Dear colleague,

The π set of benzene has 4 symmetry-unique one-electron elements and 30 unique two-electron integrals. I derive these counts below and then follow the integrals through three parameters: the group order $h$, the number of sites $N$, and the ratio of bond length to orbital width.

## Premises and dimensions

Take $N$ real, linearly independent orbitals $\phi_p$, one per site, permuted by a group $G$ of order $h$. A real, Hermitian, spin-free operator invariant under $G$ has a symmetric matrix with $A_{gp,gq}=A_{pq}$. The two-electron integrals are

$$(pq|rs)=\kappa\iint\frac{\phi_p(1)\phi_q(1)\,\phi_r(2)\phi_s(2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}.$$

Two integrals belong to one class, or orbit, when an element of $G$, an index symmetry or both turn one into the other. The number of unique integrals means the number of classes.

I model benzene as a regular hexagon of side $d$, with a $p_z$ orbital on each of the sites $0,\dots,5$. Its point group is $D_{6h}=C_{6v}\times\{E,\sigma_h\}$. The reflection $\sigma_h$ reverses the sign of each orbital, and this sign cancels in a product of two or four. We can therefore use $G=C_{6v}$, with $h=12$.

Let the orbitals have a fixed shape with one width $w$. Measuring lengths in units of $d$ shows that an overlap is a function of

$$x=\frac{d^2}{4w^2}.$$

A kinetic element is $\hbar^2/m_ed^2$ times a function of $x$, and a two-electron integral is $\kappa/d$ times another. For an assumed $d$ of 0.14 nm these units are 3.89 eV and 10.3 eV. Their ratio is $a_0/d$, so they cross when $d$ equals the Bohr radius $a_0$. The counts are fixed by permutations and contain neither $d$ nor $w$.

## The counting rules

Let $\chi(g)$ be the number of sites fixed by $g$. It is the character of the permutation representation, in which the irreducible representation $j$ occurs $n_j$ times. Burnside's lemma says that the number of orbits of a finite group on a finite set is the mean number of fixed points. An ordered pair is fixed when both its sites are, so the number of orbits on ordered pairs is

$$K=\frac1h\sum_g\chi(g)^2=\sum_j n_j^2. \tag{1}$$

The second form follows from character orthogonality, since $\chi$ is real.

Suppose the sites form one orbit, and let $H$ be the subgroup fixing site $0$. The sites then correspond to the cosets $gH$. Any pair can be moved to the form $(0,g0)$, after which $H$ remains free to act on the second site. Thus $K$ is also the number of double cosets $HgH$.

To impose $A_{pq}=A_{qp}$, add the exchange of the two indices, which doubles the group. Combined with this exchange, $g$ fixes $(p,q)$ when $q=gp$ and $g^2p=p$, giving $\chi(g^2)$ fixed pairs. The number of free parameters of $A$ is

$$M_1=\frac1{2h}\sum_g\left[\chi(g)^2+\chi(g^2)\right]=\sum_j\frac{n_j(n_j+1)}2. \tag{2}$$

The last form requires that each irreducible representation present can be written with real matrices. The Frobenius–Schur theorem then gives $h^{-1}\sum_g\chi_j(g^2)=1$.

For $(pq|rs)$, the swaps within each pair and the exchange of the pairs generate an index group of order 8. It contains the identity, two transpositions, three double transpositions and two four-cycles. When an index permutation is combined with $g$, each of its cycles of length $\ell$ contributes a factor $\chi(g^\ell)$ to the number of fixed quadruples: one site determines the others and must return after $\ell$ steps. Burnside's lemma for the direct product of the two groups gives

$$M_2=\frac1{8h}\sum_gB(g),\qquad B(g)=\chi(g)^4+2\chi(g)^2\chi(g^2)+3\chi(g^2)^2+2\chi(g^4). \tag{3}$$

## Benzene

I take the mirrors $\sigma_v$ through sites and $\sigma_d$ through bond midpoints.

| Operations | Number | $\chi(g)$ | $\chi(g^2)$ | $\chi(g^4)$ | $B(g)$ |
|---|---|---|---|---|---|
| $E$ | 1 | 6 | 6 | 6 | 1848 |
| $C_6$, $C_3$ | 4 | 0 | 0 | 0 | 0 |
| $C_2$, $\sigma_d$ | 4 | 0 | 6 | 6 | 120 |
| $\sigma_v$ | 3 | 2 | 6 | 6 | 184 |

The sums give $K=M_1=4$ and $M_2$ = 30. With $H=\{E,\sigma_v\}$, the four double cosets have 2, 4, 4 and 2 members. They label the on-site, ortho, meta and para elements $A_{00},\dots,A_{03}$.

The representation splits into four real irreducible ones, each occurring once, so the last form of (2) also gives 4. A discrete Fourier transform around the ring yields the eigenvalues

$$\lambda_l=A_{00}+2A_{01}\cos\frac{\pi l}3+2A_{02}\cos\frac{2\pi l}3+(-1)^lA_{03},\qquad l=0,1,2,3, \tag{4}$$

with $l=1,2$ doubly degenerate. The transform is invertible. If $A$ is a one-electron Hamiltonian in an orthonormal basis, four levels with their labels $l$ therefore give you its four elements.

## Small and large groups

For $h=1$, equations (2) and (3) reduce to

$$P=\frac{N(N+1)}2,\qquad Q=\frac{P(P+1)}2=\frac{N^4+2N^3+3N^2+2N}8.$$

Define the gains from symmetry as $\Gamma_1=P/M_1$ and $\Gamma_2=Q/M_2$. For a general group the identity contributes $P/h$ and $Q/h$ to the counts. The remaining terms are non-negative, so neither gain exceeds $h$. Benzene has $P$ = 21 and $Q$ = 231, with gains of 5.25 and 7.70 against the bound 12.

At the other extreme, $G$ contains all $N!$ permutations, and a class is determined by its pattern of equal indices. For $N\ge4$ the counts saturate at $M_1=2$ and $M_2=7$, the seven patterns being

$$(pp|pp),\ (pp|pq),\ (pp|qq),\ (pq|pq),\ (pp|qr),\ (pq|pr),\ (pq|rs).$$

Four equivalent bond orbitals around a tetrahedral vacancy in a model semiconductor reach this limit, because $T_d$ permutes them in all $4!$ ways.

## Many sites at fixed group order

Let the hexagon grow into a honeycomb flake, a model of a two-dimensional channel. Tile a regular hexagon of side $k$ with unit equilateral triangles and put a site at the centre of each. Then $N=6k^2$, the group remains $C_{6v}$, and the smallest case, $k=1$, is benzene.

No rotation other than the identity fixes a site. Three mirrors run along triangle edges and fix none. The other three cross $2k$ rows and bisect one triangle in each, so they have $\chi^2=4k^2=2N/3$. The seven operations of order two have $\chi(g^2)=\chi(g^4)=N$. Substitution gives

$$M_1=\frac{N(N+10)}{24},\qquad M_2=\frac1{96}\left(N^4+2N^3+\frac{88}3N^2+16N\right).$$

For large $N$ the gains are

$$\Gamma_1=12\,\frac{N+1}{N+10}=12\left[1-\frac9N+O(N^{-2})\right],\qquad \Gamma_2=12\left[1-\frac{79}{3N^2}+O(N^{-3})\right].$$

Of the coefficient 9, seven units come from the term $\chi(g^2)=N$ of the seven operations of order two, and two from the term $\chi(g)^2=2N/3$ of the three mirrors through sites. The correction to $\Gamma_2$ falls faster because those operations contribute terms of order $N^2$ to (3), against $N^4$ from the identity.

Define the crossover as the size at which a gain reaches nine tenths of $h$, treating $N$ as continuous. For $\Gamma_1$ it lies at $N$ = 80. For $\Gamma_2$ it is the single positive root of $N^3+2N^2-234N-124=0$, namely $N$ = 14.6. The first flakes beyond these sizes have $k=4$ and $k=2$, respectively.

To locate the two crossovers, I plot $\Gamma_1$ and $\Gamma_2$ against $N$ for the fixed group $C_{6v}$, with points for the flakes from $k=1$ (benzene) to $k=4$. Both gains rise towards $h$, but the deficit of $\Gamma_2$ falls as $1/N^2$ and that of $\Gamma_1$ only as $1/N$. You see $\Gamma_2$ pass nine tenths of $h$ already at $N$ = 14.6, whereas $\Gamma_1$ needs $N$ = 80.

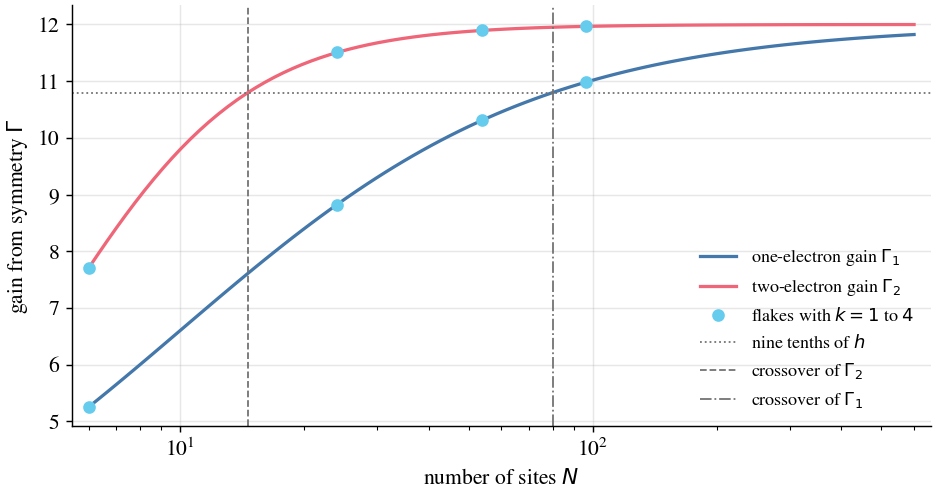

| $k$ | $N$ | $M_1$ | $\Gamma_1$ | $M_2$ | $\Gamma_2$ |
|---|---|---|---|---|---|
| 1 | 6 | 4 | 5.25 | 30 | 7.70 |
| 2 | 24 | 34 | 8.82 | 3924 | 11.51 |
| 3 | 54 | 144 | 10.31 | 92754 | 11.90 |
| 4 | 96 | 424 | 10.98 | 906000 | 11.97 |

## Rings, where the group grows with the size

A regular ring of $N\ge3$ sites has $h=2N$. For odd $N$, each of its $N$ mirrors fixes one site. For even $N$, half the mirrors fix two sites and half fix none, and the half turn contributes too. When 4 divides $N$, two quarter turns contribute through $\chi(g^4)=N$. Equations (2) and (3) give $M_1=\lfloor N/2\rfloor+1$ and

$$M_2=\begin{cases}(N+1)^2(N+3)/16,&N\text{ odd},\\ (N^3+5N^2+12N+12+4\delta)/16,&N\text{ even},\end{cases}$$

where $\delta=1$ if 4 divides $N$ and $\delta=0$ otherwise. The smallest ring, the triangle, has $M_1=2$ and $M_2=6$.

For large rings of either parity,

$$\frac{\Gamma_2}h=1-\frac3N+O(N^{-2}).$$

The one-electron gain has a different limit. The ratio $\Gamma_1/h$ equals $1/2$ for odd $N$ and $\tfrac12[1-1/N+O(N^{-2})]$ for even $N$. Each unordered pair on a ring is left in place by a mirror, so its orbit has at most $h/2$ members.

The leading term $N^3$ of $16M_2$ equals its first correction $5N^2$ at $N=5$. Benzene lies just above this crossover, and the leading term $N^3/16$ would give you 13.5 in place of 30.

## Narrow and wide orbitals

To attach sizes to the benzene classes, I assume normalised model orbitals $\phi_p\propto z\exp(-|\mathbf r-\mathbf R_p|^2/2w^2)$. Completing the square gives

$$\phi_p\phi_q=u^{\nu_{pq}}\,\rho\!\left(\mathbf r-\tfrac12(\mathbf R_p+\mathbf R_q)\right),\qquad u=e^{-x}.$$

Here $\rho\propto z^2e^{-r^2/w^2}$ has unit integral, and $\nu_{pq}=|\mathbf R_p-\mathbf R_q|^2/d^2$ takes the values 0, 1, 3 and 4. The four unique overlaps are thus $1,u,u^3,u^4$, and (4) becomes

$$\lambda_0=1+2u+2u^3+u^4,\qquad \lambda_1=(1+u)(1-u^3),$$

$$\lambda_2=(1-u)(1-u^3),\qquad \lambda_3=(1+u)(1-u)^3.$$

For narrow orbitals, $x\gg1$, we have $\lambda_l=1+2u\cos(\pi l/3)+O(u^3)$, so two of the four elements carry the leading behaviour. For wide orbitals, $x\ll1$, expansion of $u$ gives

$$(\lambda_0,\lambda_1,\lambda_2,\lambda_3)=(6,\ 6x,\ 3x^2,\ 2x^3)\,\left[1-2x+O(x^2)\right],$$

and the basis approaches linear dependence. I place the crossover at $x=\ln2$. Below it the two-element estimate $\lambda_3\approx1-2u$ is negative, whereas the full $\lambda_3$ stays positive.

The two-electron integrals factorise as $(pq|rs)=u^{\nu_{pq}+\nu_{rs}}V(D)$, where $V$ is the Coulomb energy of two clouds $\rho$ whose centres, the pair midpoints, are a distance $D$ apart. Write $1/r_{12}=(2/\sqrt\pi)\int_0^\infty e^{-t^2r_{12}^2}dt$, do the Gaussian integrals over the coordinates, and substitute $v^2=2t^2w^2/(1+2t^2w^2)$. The result is

$$V(D)=\sqrt{\frac2\pi}\,\frac\kappa w\int_0^1\left(1-v^2+\tfrac34v^4\right)e^{-v^2D^2/2w^2}\,dv. \tag{5}$$

For $D\ll w$, expand the exponential. For $D\gg w$, extend the integral to infinity, which adds terms carrying the factor $e^{-D^2/2w^2}$. The two limits are

$$V=\sqrt{\frac2\pi}\,\frac\kappa w\left[\frac{49}{60}-\frac{101}{840}\frac{D^2}{w^2}+\dots\right],\qquad V=\frac\kappa D\left[1-\frac{w^2}{D^2}+\dots\right].$$

Their leading terms cross at $D_*=(60/49)\sqrt{\pi/2}\,w$. Since $D^2/w^2\le16x$, all classes approach $V(0)$ as $x\to0$, with relative corrections at most of order $x$. At any $x$ the model makes $(03|03)$ and $(03|14)$ equal, although they belong to different classes. Hence $M_2$ is an upper bound on the number of distinct values.

For large $x$, sort the classes by their power of $u$. Let $F_g(u)$ be the sum of $u^\nu$ over the unordered site pairs fixed by $g$:

$$F_E=6+6u+6u^3+3u^4,\quad F_{C_2}=3u^4,\quad F_{\sigma_v}=2+2u^3+u^4,\quad F_{\sigma_d}=2u+u^4.$$

It vanishes for the other rotations. An integral is an unordered pair of such pairs, so the argument behind (2), with weights, gives

$$\frac1{2h}\sum_g\left[F_g(u)^2+F_{g^2}(u^2)\right]=4+3u+4u^2+4u^3+5u^4+2u^5+4u^6+2u^7+2u^8.$$

The coefficient of $u^n$ counts the classes of order $n$, and the coefficients add up to 30. The four classes of order zero are the integrals $(pp|rr)$. The leading correction consists of three classes $(pp|rs)$ with $r$ and $s$ neighbours. The polynomial in (5) is positive, so $V(D)\le V(0)$. A class therefore lies below a fraction $\eta$ of $V(0)$ whenever $n>\ln(1/\eta)/x$.

## Numbers for the model hexagon

With the same $d$ and an assumed width $w$ of 0.06 nm, the model has $x$ = 1.36 and the following elements.

| Pair | Distance (nm) | Overlap | $V$ at that distance (eV) |
|---|---|---|---|
| on-site | 0 | 1 | 15.6 |
| ortho | 0.14 | 0.256 | 8.96 |
| meta | 0.242 | 0.0169 | 5.62 |
| para | 0.280 | 0.00432 | 4.93 |

The width is below the overlap crossover at $w$ = 0.0841 nm, and the two-element estimate of $\lambda_3$ is 0.487 against the full 0.517. The three nonzero distances exceed $D_*$ = 0.0921 nm, so they lie on the $\kappa/D$ side of the Coulomb crossover.

If you choose a tolerance $\eta$ = 0.01, the bound on $n$ is 3.38, and the orders $n\le3$ are kept. Symmetry then reduces the 231 two-electron integrals to 30 classes, and the tolerance leaves you 15 of them to evaluate, each omitted integral being smaller than 0.156 eV.